# Gas compressibility in the squeeze damping of a rectangular plate

## Statement

A rigid $L\times W$ plate moves as a piston above a fixed wall. The gap is $h+z(t)$, with $z\propto e^{i\omega t}$ and $|z|\ll h\ll W\le L$. The gas has constant viscosity $\mu$, no inertia and no slip at the walls. Its excess pressure $p$ over the ambient pressure $P$ satisfies $|p|\ll P$ and vanishes on all four edges. The gas force, positive when it opens the gap, is written

$$F=-Z\dot z=-c_\omega\dot z-k_\omega z,\qquad Z=c_\omega-\frac{ik_\omega}{\omega}.$$

All sums below run over odd positive integers, and $t_n=n\pi L/(2W)$.

**Incompressible gas.** The force is pure damping, $Z=c$, with

$$c=\frac{\mu LW^3}{h^3}\,\beta,\qquad \beta=1-\frac{192\,W}{\pi^5L}\sum_n\frac{\tanh t_n}{n^5}.\tag{1}$$

**First correction.** For an isothermal ideal gas, compressibility enters through the squeeze number

$$\sigma=\frac{12\mu\omega W^2}{Ph^2}.$$

To first order in $\sigma$,

$$Z=c\,(1-i\eta),\qquad \eta=\frac{\sigma\gamma}{10\beta},\tag{2}$$

$$\gamma=\frac{960}{\pi^6}\sum_n\frac1{n^6}\left[1-\frac{3\tanh t_n}{2t_n}+\frac{1}{2\cosh^2t_n}\right].$$

The correction is a spring of stiffness

$$k=\omega c\,\eta=\frac65\,\frac{\mu^2\omega^2LW^5}{Ph^5}\,\gamma,\tag{3}$$

and $\eta$ is the ratio of the spring force amplitude to the damping force amplitude. The damping coefficient falls at second order in $\sigma$.

## Where the assumption enters

The parabolic velocity profile in a gap $H=h+z$ carries a volume flux per unit width $\mathbf q=-H^3\nabla p/(12\mu)$. With gas density $\rho$, mass conservation reads $\partial_t(\rho H)+\nabla\cdot(\rho\mathbf q)=0$. Linearising about the gap $h$ and the ambient density $\rho_0$ gives

$$\frac{h^3}{12\mu}\nabla^2p=\dot z+\frac{h}{\rho_0}\frac{\partial\rho}{\partial t}.$$

Incompressibility deletes the last term, so that all the displaced volume must cross the edges. For an isothermal ideal gas $\rho/\rho_0=1+p/P$, and the term becomes $i\omega hp/P$.

Measure the coordinates in units of $W$, so that $|x|\le r/2$ and $0\le y\le1$, with $r=L/W$. Substituting $p=-12\mu W^2\dot z\,u/h^3$ gives

$$-\nabla^2u+i\sigma u=1,\qquad Z=\frac{12\mu LW^3}{h^3}\langle u\rangle,\tag{4}$$

where $u=0$ on the edges and $\langle\cdot\rangle$ is the mean over the plate. The incompressible problem is the case $\sigma=0$.

## Proof

Expand $u=u_0-i\sigma u_1+\dots$ Then $-\nabla^2u_0=1$ and $-\nabla^2u_1=u_0$, with both functions zero on the edges.

**Zeroth order.** Since $1=\sum_n4\sin(n\pi y)/(n\pi)$ for $0<y<1$,

$$u_0=\sum_n\frac{4\sin n\pi y}{\pi^3n^3}\left[1-\frac{\cosh n\pi x}{\cosh t_n}\right].$$

Averaging, with $\sum_n n^{-4}=\pi^4/96$, gives

$$\langle u_0\rangle=\sum_n\frac{8}{\pi^4n^4}\left[1-\frac{\tanh t_n}{t_n}\right]=\frac{\beta}{12},$$

which proves (1).

**First order.** Green's identity removes the need to find $u_1$:

$$\langle u_1\rangle=-\langle u_1\nabla^2u_0\rangle=-\langle u_0\nabla^2u_1\rangle=\langle u_0^2\rangle.$$

The sines are orthogonal and have mean square $1/2$. The mean over $x$ of the squared bracket in $u_0$ is the bracket in $\gamma$. Hence

$$\langle u_0^2\rangle=\sum_n\frac{8}{\pi^6n^6}\left[1-\frac{3\tanh t_n}{2t_n}+\frac{1}{2\cosh^2t_n}\right]=\frac{\gamma}{120}.$$

Thus $\langle u\rangle=\beta/12-i\sigma\gamma/120$ to first order, which proves (2) and (3).

**Remainder.** The functions $\sin[m\pi(x/r+1/2)]\sin n\pi y$ are eigenfunctions of $-\nabla^2$ with eigenvalues $\lambda_{mn}=\pi^2(n^2+m^2/r^2)$. For odd $m$ and $n$ their means are $4/(\pi^2mn)$, and their coefficients in the expansion of 1 are $16/(\pi^2mn)$. Solving (4) mode by mode gives

$$\frac Zc=\sum_{m,n}\frac{w_{mn}}{1+is_{mn}},\qquad w_{mn}=\frac{768}{\pi^4\beta\,m^2n^2\lambda_{mn}},\qquad s_{mn}=\frac{\sigma}{\lambda_{mn}}.\tag{5}$$

The largest $s_{mn}$ is $s_{11}$, so the series in $\sigma$ converges for $s_{11}<1$. Comparison with (2) shows that the positive weights obey $\sum w=1$ and $\sum ws=\eta$. The imaginary and real parts of (5) give

$$\frac{k_\omega}{\omega c}=\sum\frac{ws}{1+s^2},\qquad 1-\frac{c_\omega}{c}=\sum\frac{ws^2}{1+s^2}.$$

Using $s\le s_{11}$ and the Cauchy–Schwarz inequality $\sum ws^2\ge\eta^2$, we obtain

$$\frac{k}{1+s_{11}^2}\le k_\omega\le k,\qquad \frac{\eta^2}{1+s_{11}^2}\le1-\frac{c_\omega}{c}\le s_{11}\eta.\tag{6}$$

Both bounds on the loss of damping are of order $\sigma^2$ at small $\sigma$, which completes the proof.

## Size for a plate of aspect ratio 5

The model system is a polysilicon cantilever plate in nitrogen, idealised as a rigid piston vented on all four edges. Its motion is prescribed, so its density and elastic constants do not enter. Assume a width of 100 µm, a gap of 2 µm and a viscosity of 1.8 × 10⁻⁵ Pa s. The length is then 500 µm, and the ambient pressure is 100 kPa. The values that follow belong to this model.

The shape factors are $\beta$ = 0.874 and $\gamma$ = 0.809, and (1) gives $c$ = 9.83 × 10⁻⁴ N s/m. The table compares the first correction (2) with the modal sum (5).

| Frequency (kHz) | $\sigma$ | $\eta$ from (2), % | $k_\omega/(\omega c)$ from (5), % | $1-c_\omega/c$ from (5), % |
|---|---|---|---|---|
| 1 | 0.0339 | 0.314 | 0.314 | 0.00101 |
| 10 | 0.339 | 3.14 | 3.14 | 0.101 |
| 100 | 3.39 | 31.4 | 28.4 | 9.17 |

At 10 kHz, (3) gives a gas spring of 1.94 N/m, whose force is 3.14 % of the damping force. The bounds (6) place the loss of damping between 0.0986 % and 0.104 %. At this frequency the incompressible result therefore misses more of the force by omitting the spring than by overstating the damping.

At 100 kHz, where $s_{11}$ = 0.331, the first-order stiffness exceeds $k_\omega$ by 11 %, and the damping is 9.2 % below (1).

The ratio $\eta$ stays below 1 % for frequencies under 3.2 kHz. At fixed aspect ratio it is proportional to $\mu\omega W^2/(Ph^2)$, so halving the gap or doubling the width divides that frequency by four.

The first correction $\eta$ from (2) is compared in the figure with the spring term $k_\omega/(\omega c)$ and the loss of damping $1-c_\omega/c$ from the modal sum (5), as functions of frequency for the same plate, gap and pressure. At low frequency the spring term follows $\eta$ and grows as $\omega$, while the much smaller loss of damping grows as $\omega^2$. Near 300 kHz, where $s_{11}=1$ and the series in $\sigma$ stops converging, the spring term passes through a maximum that (2) misses, and the loss of damping overtakes it.

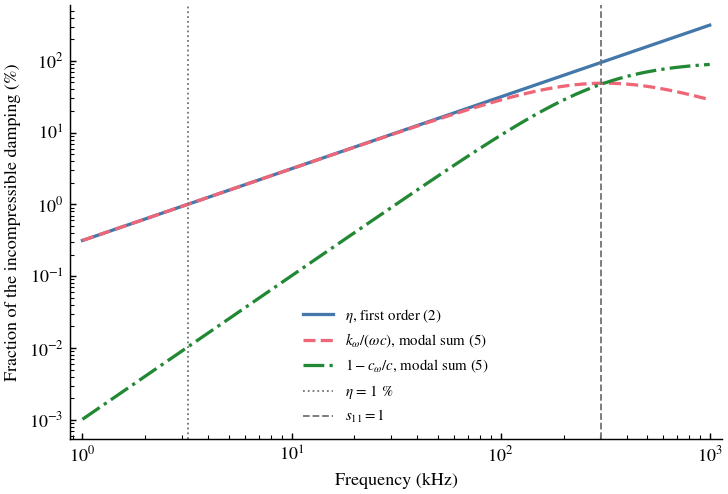

